\section*{Insertion loss and isolation of a series switch}

A single switch in series with a matched line of characteristic impedance $Z_0$ is described by two numbers: the loss it causes when on and the loss it causes when off. With an on-resistance $R_{\mathrm{on}}$, an off-capacitance $C_{\mathrm{off}}$ and a frequency $f$, they are
\begin{equation}
L_{\mathrm{on}}=10\log_{10}\left[\left(1+\frac{R_{\mathrm{on}}}{2Z_0}\right)^2\right],\qquad
L_{\mathrm{off}}=10\log_{10}\left[1+\frac{1}{(4\pi f C_{\mathrm{off}}Z_0)^2}\right],
\label{eq:target}
\end{equation}
both in decibels. The derivation below goes from the line equations to these formulas. At each stop, cover the text that follows and write down your own prediction first.

\section*{Premises and conventions}

\begin{enumerate}
\item The circuit is linear and in a sinusoidal steady state. Phasors are peak values with time factor $e^{j\omega t}$, where $\omega=2\pi f$.
\item A generator of open-circuit voltage $V_g$ and internal impedance $Z_0$ feeds a lossless line. A second lossless line leads from the switch to a load $Z_0$. Both lines have the real characteristic impedance $Z_0$.
\item The switch is a lumped series impedance $Z$ between the two lines, with no path to ground. The bias circuit carries no signal current.
\item When on, $Z=R_{\mathrm{on}}$. When off, $Z=1/(j\omega C_{\mathrm{off}})$.
\end{enumerate}

Let $P_0$ be the load power with the switch replaced by a direct connection, $Z=0$, and let $P$ be the load power with the switch in place. The loss is defined as
\begin{equation}
L=10\log_{10}\frac{P_0}{P}.
\label{eq:def}
\end{equation}
It is called insertion loss in the on state and isolation in the off state. With this sign, a positive number means that the load receives less power than through the direct connection.

\section*{Step 1: Remove the lines from the problem}

\textbf{Stop and predict.} The generator sits at some distance $\ell$ from the switch. Will $\ell$ appear in the loss?

On the generator side, let $x$ run from the generator at $x=0$ to the switch at $x=\ell$. With phase constant $\beta$, the voltage and current are sums of a forward and a backward wave:
\begin{equation}
V(x)=a e^{-j\beta x}+b e^{j\beta x},\qquad
Z_0 I(x)=a e^{-j\beta x}-b e^{j\beta x}.
\label{eq:waves}
\end{equation}
At the generator, Kirchhoff's voltage law reads $V_g=V(0)+Z_0I(0)$. Adding the two expressions in (\ref{eq:waves}) at $x=0$ cancels $b$ and gives $V_g=2a$. Adding them at $x=\ell$ gives
\begin{equation}
V_1+Z_0I=2a e^{-j\beta\ell}=V_g e^{-j\beta\ell}\equiv V_s,
\label{eq:thev}
\end{equation}
where $V_1$ is the voltage on the generator side of the switch and $I$ is the current entering it. This is the equation of a source $V_s$ behind an impedance $Z_0$. The line has changed the phase of the source and left its magnitude alone, since $|V_s|=|V_g|$.

On the load side, the termination $Z_0$ requires $V=Z_0I$ at the end of the line. By (\ref{eq:waves}), written for that line, the backward wave is then zero. Hence $V=Z_0I$ holds along the whole load line, including the switch terminal, where the voltage is $V_2$:
\begin{equation}
V_2=Z_0I.
\label{eq:load}
\end{equation}
The remaining forward wave has the same magnitude everywhere on the lossless line, so the power entering this line equals the power reaching the load. The answer to the question is therefore no: $\ell$ enters through a phase, and powers depend on magnitudes.

\section*{Step 2: Solve the one-loop circuit}

The current that enters the switch also leaves it, because there is no path to ground. The voltage across it is
\begin{equation}
V_1-V_2=ZI.
\label{eq:switch}
\end{equation}

\textbf{Stop and predict.} Three impedances now lie in one loop. What is the current?

Insert (\ref{eq:load}) into (\ref{eq:switch}) to get $V_1=(Z+Z_0)I$. Insert this into (\ref{eq:thev}):
\begin{equation}
I=\frac{V_s}{2Z_0+Z}.
\label{eq:current}
\end{equation}
The power delivered to the load, for peak phasors and real $Z_0$, is
\begin{equation}
P=\frac12 Z_0|I|^2=\frac{Z_0|V_s|^2}{2|2Z_0+Z|^2}.
\label{eq:power}
\end{equation}
Setting $Z=0$ gives the reference power $P_0=|V_s|^2/(8Z_0)$. The source voltage cancels in the ratio:
\begin{equation}
\frac{P_0}{P}=\frac{|2Z_0+Z|^2}{4Z_0^2}=\left|1+\frac{Z}{2Z_0}\right|^2.
\label{eq:ratio}
\end{equation}
The comparison impedance is $2Z_0$ because the switch is in series with both the generator impedance and the load impedance. Both states of the switch follow from (\ref{eq:ratio}).

\section*{Step 3: The on state}

\textbf{Stop and predict.} Put $Z=R_{\mathrm{on}}$ into (\ref{eq:ratio}). Which power of $1+R_{\mathrm{on}}/(2Z_0)$ should stand inside the logarithm?

The quantity inside the modulus is real and positive, so the modulus bars can be dropped:
\begin{equation}
\frac{P_0}{P}=\left(1+\frac{R_{\mathrm{on}}}{2Z_0}\right)^2 .
\end{equation}
The power is therefore the second, and the definition (\ref{eq:def}) gives the first formula in (\ref{eq:target}). Frequency is absent because $R_{\mathrm{on}}$ was taken as a pure, frequency-independent resistance.

A linear estimate follows from $\ln(1+x)<x$ for $x>0$. With $x=R_{\mathrm{on}}/(2Z_0)$,
\begin{equation}
L_{\mathrm{on}}<\frac{10}{\ln 10}\,\frac{R_{\mathrm{on}}}{Z_0},
\label{eq:bound}
\end{equation}
and the two sides approach each other in ratio as $R_{\mathrm{on}}/Z_0\to0$. The slope $10/\ln10$ equals 4.34.

\section*{Step 4: The off state}

Now $Z=1/(j\omega C_{\mathrm{off}})=-j/(\omega C_{\mathrm{off}})$. Define the positive number
\begin{equation}
y=\frac{1}{2\omega C_{\mathrm{off}}Z_0}=\frac{1}{4\pi fC_{\mathrm{off}}Z_0}.
\end{equation}

\textbf{Stop and predict.} Is the power ratio $(1+y)^2$ or $1+y^2$?

The reactance contributes an imaginary part, so its square adds to the square of the real part:
\begin{equation}
\frac{P_0}{P}=|1-jy|^2=1+y^2 .
\label{eq:off}
\end{equation}
Taking $10\log_{10}$ gives the second formula in (\ref{eq:target}).

If you chose $(1+y)^2$, you added a resistance and a reactance as if their voltages were in phase. The resulting error is bounded, as the identity
\begin{equation}
\frac{(1+y)^2}{1+y^2}=2-\frac{(1-y)^2}{1+y^2}
\end{equation}
shows. The wrong formula overstates the isolation by at most 3.01 dB and reaches this error at $y=1$.

\textbf{Stop and predict.} How does isolation change with frequency?

Write $y=f_c/f$ with the corner frequency
\begin{equation}
f_c=\frac{1}{4\pi C_{\mathrm{off}}Z_0}.
\end{equation}
Factoring $(f_c/f)^2$ out of $1+(f_c/f)^2$ gives
\begin{equation}
L_{\mathrm{off}}=10\log_{10}\left[\left(\frac{f_c}{f}\right)^2\right]
+10\log_{10}\left[1+\left(\frac{f}{f_c}\right)^2\right].
\label{eq:corner}
\end{equation}
The second term tends to zero as $f/f_c\to0$. In that limit, isolation falls by 20 dB for each tenfold increase in frequency. At $f=f_c$ the first term vanishes and the isolation is 3.01 dB.

\section*{Step 5: Account for the missing power}

\textbf{Stop and predict.} In which state does the switch itself absorb signal power?

At the switch, call the incident wave $A=ae^{-j\beta\ell}$ and the reflected wave $B=be^{j\beta\ell}$. Equations (\ref{eq:waves}) give $A+B=V_1=(Z+Z_0)I$ and $A-B=Z_0I$. Adding and subtracting them yields
\begin{equation}
A=\frac12(Z+2Z_0)I,\qquad B=\frac12 ZI,\qquad \frac{B}{A}=\frac{Z}{Z+2Z_0}.
\label{eq:refl}
\end{equation}
The incident power is $|A|^2/(2Z_0)$, and the switch absorbs $\frac12\mathrm{Re}(Z)|I|^2$. Relative to the incident power, the transmitted, reflected and absorbed fractions are
\begin{equation}
t=\frac{4Z_0^2}{|Z+2Z_0|^2},\qquad
r=\frac{|Z|^2}{|Z+2Z_0|^2},\qquad
d=\frac{4Z_0\,\mathrm{Re}(Z)}{|Z+2Z_0|^2}.
\label{eq:balance}
\end{equation}
Their sum is 1, because $|Z+2Z_0|^2=|Z|^2+4Z_0\mathrm{Re}(Z)+4Z_0^2$. In the off state $\mathrm{Re}(Z)=0$, so $d=0$: the isolation comes from reflection. In the on state $d>0$, and the insertion loss includes both absorption and reflection.

\section*{Step 6: Connect the formulas to a p-i-n diode}

Treat the diode as its intrinsic layer alone, of thickness $W$ and cross-section $A_d$, with a uniform electric field. Its absolute permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, where the static relative value $\varepsilon_r$ is used at the signal frequency. Under reverse bias the layer contains no free carriers, so it is a parallel-plate capacitor:
\begin{equation}
C_{\mathrm{off}}=\frac{\varepsilon A_d}{W}.
\label{eq:coff}
\end{equation}

Under forward bias, let electrons and holes have the same uniform density $N$, with mobilities $\mu_n$ and $\mu_p$. The stored charge of one carrier type is $Q=qNA_dW$, where $q$ is the elementary charge. Suppose that all injected carriers recombine inside the layer with a single lifetime $\tau$, so that the bias current $I_F$ obeys
\begin{equation}
\frac{dQ}{dt}=I_F-\frac{Q}{\tau}.
\end{equation}
In the steady state $Q=I_F\tau$. The signal is taken to be small enough to leave this charge unchanged.

\textbf{Stop and predict.} Does a thicker layer at fixed $Q$ raise the resistance as $W$ or as $W^2$?

The conductivity is $\sigma=qN(\mu_n+\mu_p)$, and $N=Q/(qA_dW)$. Therefore
\begin{equation}
R_{\mathrm{on}}=\frac{W}{\sigma A_d}
=\frac{W^2}{(\mu_n+\mu_p)I_F\tau}.
\label{eq:ron}
\end{equation}
One power of $W$ comes from the longer path and the other from spreading the same charge over a larger volume. The area cancels for the same reason: a larger cross-section dilutes the charge in proportion.

Multiplying (\ref{eq:coff}) and (\ref{eq:ron}) gives $R_{\mathrm{on}}C_{\mathrm{off}}=\varepsilon/\sigma$. This product also tests the purely resistive on state. In a field $E$, the conduction current density is $\sigma E$ and the displacement current density is $j\omega\varepsilon E$, with the same permittivity in both states. Their magnitudes have the ratio
\begin{equation}
\frac{\omega\varepsilon}{\sigma}=\omega R_{\mathrm{on}}C_{\mathrm{off}} .
\label{eq:disp}
\end{equation}
Keeping both currents replaces $R_{\mathrm{on}}$ by $R_{\mathrm{on}}/(1+j\omega R_{\mathrm{on}}C_{\mathrm{off}})$ in (\ref{eq:ratio}), which allows the approximation to be checked with numbers.

\section*{Numerical illustration: a silicon p-i-n diode model}

Take a signal at 900 MHz, a line with $Z_0=$ 75 $\Omega$, a temperature of 300 K and a forward bias current of 10 mA. For silicon, the compiled static dielectric constant is $\varepsilon_r=$ 11.7 (Ioffe Institute). The model assumes an intrinsic layer 50 $\mu$m thick with a square cross-section of side 200 $\mu$m. It also assumes mobilities $\mu_n=$ 1000 and $\mu_p=$ 400 cm$^2$/(V\,s) and a lifetime $\tau=$ 2 $\mu$s. The results therefore belong to this model diode.

\textbf{Stop and predict.} Before reading on, use (\ref{eq:ron}) and (\ref{eq:coff}) to find the two switch elements.

The stored charge is $Q=$ 20 nC. Equation (\ref{eq:ron}) gives $R_{\mathrm{on}}=$ 0.893 $\Omega$, and the first formula in (\ref{eq:target}) gives
\begin{equation}
L_{\mathrm{on}}=0.0515\ \mathrm{dB}.
\end{equation}
By (\ref{eq:balance}), the diode absorbs 1.18 percent of the incident power in this state.

Under reverse bias, (\ref{eq:coff}) gives $C_{\mathrm{off}}=$ 0.0829 pF, whose reactance has magnitude 2130 $\Omega$. The corner frequency is $f_c=$ 12.8 GHz, so $y=f_c/f=$ 14.2. The second formula in (\ref{eq:target}) gives
\begin{equation}
L_{\mathrm{off}}=23.1\ \mathrm{dB}.
\end{equation}

The isolation $L_{\mathrm{off}}$ of the model diode is plotted against frequency, with $C_{\mathrm{off}}=$ 0.0829 pF and $Z_0=$ 75 $\Omega$ held fixed, together with the first term of (\ref{eq:corner}) alone. Well below $f_c$ the two curves merge into one line that falls with the logarithm of the frequency. At $f_c$ this first term reaches zero, while the full formula still gives 3.01 dB and levels off towards zero at higher frequencies.

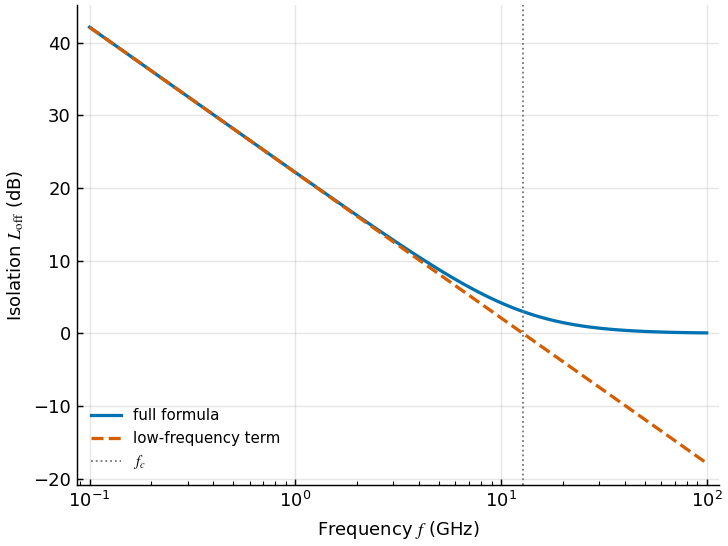

The ratio (\ref{eq:disp}) is 4.2 × 10⁻⁴ here. Including the displacement current in the on state changes $L_{\mathrm{on}}$ by a fraction 1.7 × 10⁻⁷ of its value, which justifies the resistive description for this model. Switching from forward to reverse bias lowers the load power by $L_{\mathrm{off}}-L_{\mathrm{on}}=$ 23.0 dB.